Area-ratio criterion for stencil release of solder paste

Conventions and premises

A stencil of thickness t lies flat on a board. Its aperture has vertical walls and is filled flush with paste. The paste body is called the plug.

A_open = area of the opening, seen from above
P = perimeter of the opening
A_wall = P·t = area of the side walls
R = A_open/A_wall = area ratio
τ_wall = greatest shear stress between wall and paste, also the stress during slip
σ_pad = greatest mean tensile stress between pad and paste, counted relative to ambient pressure
k = τ_wall/σ_pad

The stencil rises straight up and slowly, so inertia is left out. The top of the plug is at ambient pressure. Both stress limits are constants. Unless stated otherwise, the pad covers the whole opening and the plug stays in one piece.

Problem 1. Which interface gives way?

The rising stencil drags the plug upward, and the pad holds it down. Find the condition for the paste to stay on the pad. First leave out the weight of the plug, then include it.

Solution

Let T be the upward force of the walls on the plug and N the downward pull of the pad. Without weight, slow motion requires

T = N.

The same force therefore passes through both interfaces. Their limits are

T ≤ τ_wall·A_wall,  N ≤ σ_pad·A_open.

As the stencil is pulled, the common force grows from zero until it meets the smaller limit. If that is the wall limit, the wall slips and the paste stays on the pad:

τ_wall·A_wall < σ_pad·A_open.

Dividing by the positive product σ_pad·A_wall gives

R = A_open/A_wall > τ_wall/σ_pad = k.

If R < k, the pad interface fails first and the plug leaves with the stencil. At R = k both limits are met together, and the balance does not decide.

Now let the plug have weight G. The balance becomes T = N + G, so the pad fails at T = σ_pad·A_open + G. The wall slips first if

τ_wall·A_wall < σ_pad·A_open + G.

Since G > 0, a plug that meets R > k also meets this condition. Leaving out the weight makes the criterion stricter. The weight is left out from here on.

Problem 2. Does the criterion cover the whole lift?

The wall has begun to slip, and the stencil has risen by s, with 0 ≤ s ≤ t. Find the tension in the plug at height z above the pad. Show that the condition at s = 0 covers the rest of the lift, and state what paste strength keeps the plug whole.

Solution

The plug still stands from z = 0 to z = t. The wall now touches it from z = s to z = t. A horizontal section at z carries the drag that acts above it:

N(z) = ∫ τ_wall·P dz′, taken from max(z, s) to t
N(z) = τ_wall·P·[t − max(z, s)].

The force is greatest for z ≤ s, which includes the pad. The mean stress there is

σ(s) = τ_wall·P·(t − s)/A_open.

It falls linearly with s and reaches zero at s = t. Its largest value is at the start:

σ(0) = τ_wall·P·t/A_open = τ_wall/R.

The requirement σ(0) < σ_pad is again R > k. A pad that holds at the first slip therefore holds through the lift.

Before slip, the wall stress is at most τ_wall everywhere, so the same bound applies to each section. If R > k, no section carries a mean tensile stress as large as σ_pad. A paste whose tensile strength, as a mean stress over a section, is at least σ_pad therefore does not tear.

Problem 3. Area ratio of simple openings

Find R for a circle of diameter D, a square of side D, and a rectangle of length L and width W. Explain why the first two agree.

Solution

Circle:
A_open = πD²/4,  A_wall = πD·t,  R = D/(4t).

Square:
A_open = D²,  A_wall = 4D·t,  R = D/(4t).

Rectangle:
A_open = LW,  A_wall = 2(L + W)·t,  R = LW/[2t(L + W)].

Setting L = W = D in the last result returns the square.

The circle and the square agree because each outline is tangent to a circle of diameter D. Cut the opening into thin triangles with their tips at the centre and their bases on the outline. Each has height D/2. Their areas add up to A_open = P·D/4, and division by P·t gives D/(4t) for both.

Problem 4. Long narrow openings

Take a rectangle with L ≥ W. Find the limit of R for a very long opening. Compare the gain from extra width with the gain from extra length. Then solve the criterion for thickness, width and length.

Solution

Divide numerator and denominator by L:

R = [W/(2t)]/(1 + W/L).

For L → ∞ at fixed W, R → W/(2t). For the square, L = W, R = W/(4t). Stretching a square in one direction thus raises R by less than a factor of 2, and the width sets the ceiling.

The derivatives are

∂R/∂W = L²/[2t(L + W)²],
∂R/∂L = W²/[2t(L + W)²].

Their quotient is (L/W)². For small changes, added width raises R by (L/W)² times as much as the same added length.

The criterion R > k reads LW > 2kt(L + W). Solved for thickness:

t < t_max = LW/[2k(L + W)].

Solved for width, after collecting the terms in W:

W·(L − 2kt) > 2kt·L,
W > W_min = 2kt·L/(L − 2kt), provided L > 2kt.

If L ≤ 2kt, the left side is zero or negative and no width suffices. The criterion is symmetric in L and W, so

L > L_min = 2kt·W/(W − 2kt), provided W > 2kt.

If W ≤ 2kt, no length suffices.

Problem 5. Rounded ends

Replace the two short sides of the rectangle by semicircles of diameter W, keeping the overall length L and width W. Does the area ratio rise or fall, and how much paste volume is lost?

Solution

The new opening is a rectangle of length L − W plus one full circle of diameter W:

A_round = (L − W)W + πW²/4 = LW − (1 − π/4)W²,
P_round = 2(L − W) + πW = 2L + (π − 2)W.

Its area ratio is

R_round = [LW − (1 − π/4)W²]/{t[2L + (π − 2)W]}.

Subtract the ratio of the rectangle. Over the common denominator 2t(L + W)[2L + (π − 2)W], the numerator is

2(L + W)[LW − (1 − π/4)W²] − LW[2L + (π − 2)W].

The terms in L²W cancel. The rest is 2(1 − π/4)W²(L − W), so

R_round − R = (1 − π/4)W²(L − W)/{t(L + W)[2L + (π − 2)W]}.

This is positive for L > W and zero for L = W, where a square has become a circle. Rounding removes more wall than opening in relative terms, so the area ratio rises. The price is a loss of aperture volume

ΔV = (1 − π/4)W²t,

which is the fraction (1 − π/4)W/L of the rectangle's volume.

Problem 6. Sideways offset

A rectangular aperture of width W is printed over a pad of the same width, but shifted sideways by e, with 0 ≤ e < W. The pad is at least as long as the aperture and covers its whole length. The overhanging strip of paste has nothing to hold it from below. The walls keep the plug from tilting. Find the largest offset that still allows release.

Solution

The wall area is unchanged. The contact with the pad shrinks to L(W − e). The force comparison of Problem 1 becomes

τ_wall·2(L + W)t < σ_pad·L(W − e).

Division by σ_pad·2(L + W)t gives

R·(1 − e/W) > k.

The offset lowers the effective area ratio in proportion to the lost contact. Solved for e:

e < e_max = W(1 − k/R) = W − 2kt(1 + W/L).

The tolerance falls linearly with stencil thickness and vanishes at t = t_max. For a given offset e, the thickness must satisfy

t < t_e = (W − e)/[2k(1 + W/L)].

For e = 0 this is t_max of Problem 4.

Problem 7. Apertures for a leaded package of 0.4 mm pitch

A row of leads has a pitch of 0.4 mm. Each lead gets a rectangular aperture of width W = 0.2 mm and length L = 1.2 mm, over a pad of the same width and at least the same length. Stencils of 0.1, 0.125 and 0.15 mm thickness are on offer. The model paste has an assumed wall stress τ_wall = 900 Pa and an assumed pad adhesion σ_pad = 1500 Pa.

(a) Which stencils release the paste when aligned?
(b) What would make the thickest one work?
(c) Which stencils remain if the print may be shifted sideways by 0.04 mm?

Solution

(a) The threshold is

k = τ_wall/σ_pad = 0.600.

The opening has A_open = LW = 0.240 mm², so the pad can hold

σ_pad·A_open = 0.360 mN.

Wall drag τ_wall·2(L + W)t and area ratio for the three stencils:

t = 0.1 mm: drag 0.252 mN, R = 0.857, release
t = 0.125 mm: drag 0.315 mN, R = 0.686, release
t = 0.15 mm: drag 0.378 mN, R = 0.571, no release

The limit between them is t_max = 0.143 mm.

The elongated shape matters here. A square of side W in the thinnest stencil has R = W/(4t) = 0.500, which is below k. The long aperture of the same width passes.

(b) For t = 0.15 mm, three changes of shape can be compared.

Rounded ends: R_round = 0.587. This is above the rectangle's value but still below k, so rounding alone does not suffice.

More width at the same length: W must exceed W_min = 0.212 mm, an increase of 0.0118 mm. With pads widened to match, the gap between neighbouring apertures at this limit is p − W_min = 0.188 mm, where p is the pitch.

More length at the same width: here 2kt = 0.180 mm is less than W, so a solution exists. L must exceed L_min = 1.80 mm, an increase of 0.600 mm, with pads lengthened to match.

The extra length is 51 times the extra width. The quotient of derivatives at the starting shape is (L/W)² = 36. The two numbers differ because the changes are finite.

The curves of area ratio against aperture length flatten as L grows, here for the three stencils at the fixed width W = 0.2 mm. At L = 1.2 mm the two thinner stencils lie above the threshold k = 0.600, while the thickest reaches it only at L_min = 1.80 mm.

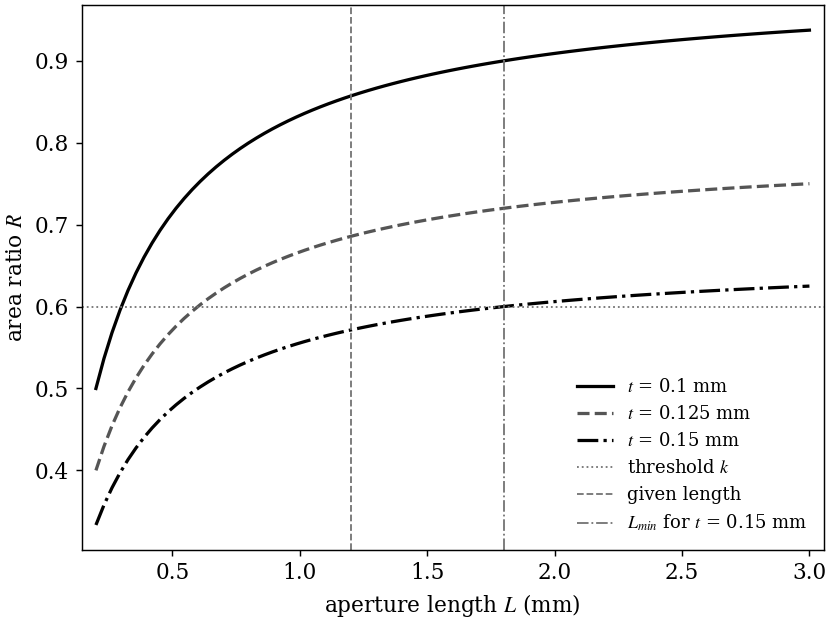

(c) The offset limits of the two stencils that passed are

t = 0.1 mm: e_max = 0.0600 mm
t = 0.125 mm: e_max = 0.0250 mm

A shift of 0.04 mm lies within the first limit and beyond the second. The corresponding greatest thickness is t_e = 0.114 mm. Of the three stencils, the one of 0.1 mm remains. Its effective area ratio at this shift is R(1 − e/W) = 0.686, above the threshold 0.600.

The choice rests on the assumed stresses through their quotient k alone. The shifted print in the 0.1 mm stencil releases for any paste whose k lies below 0.686, under the premises stated at the start and in Problem 6.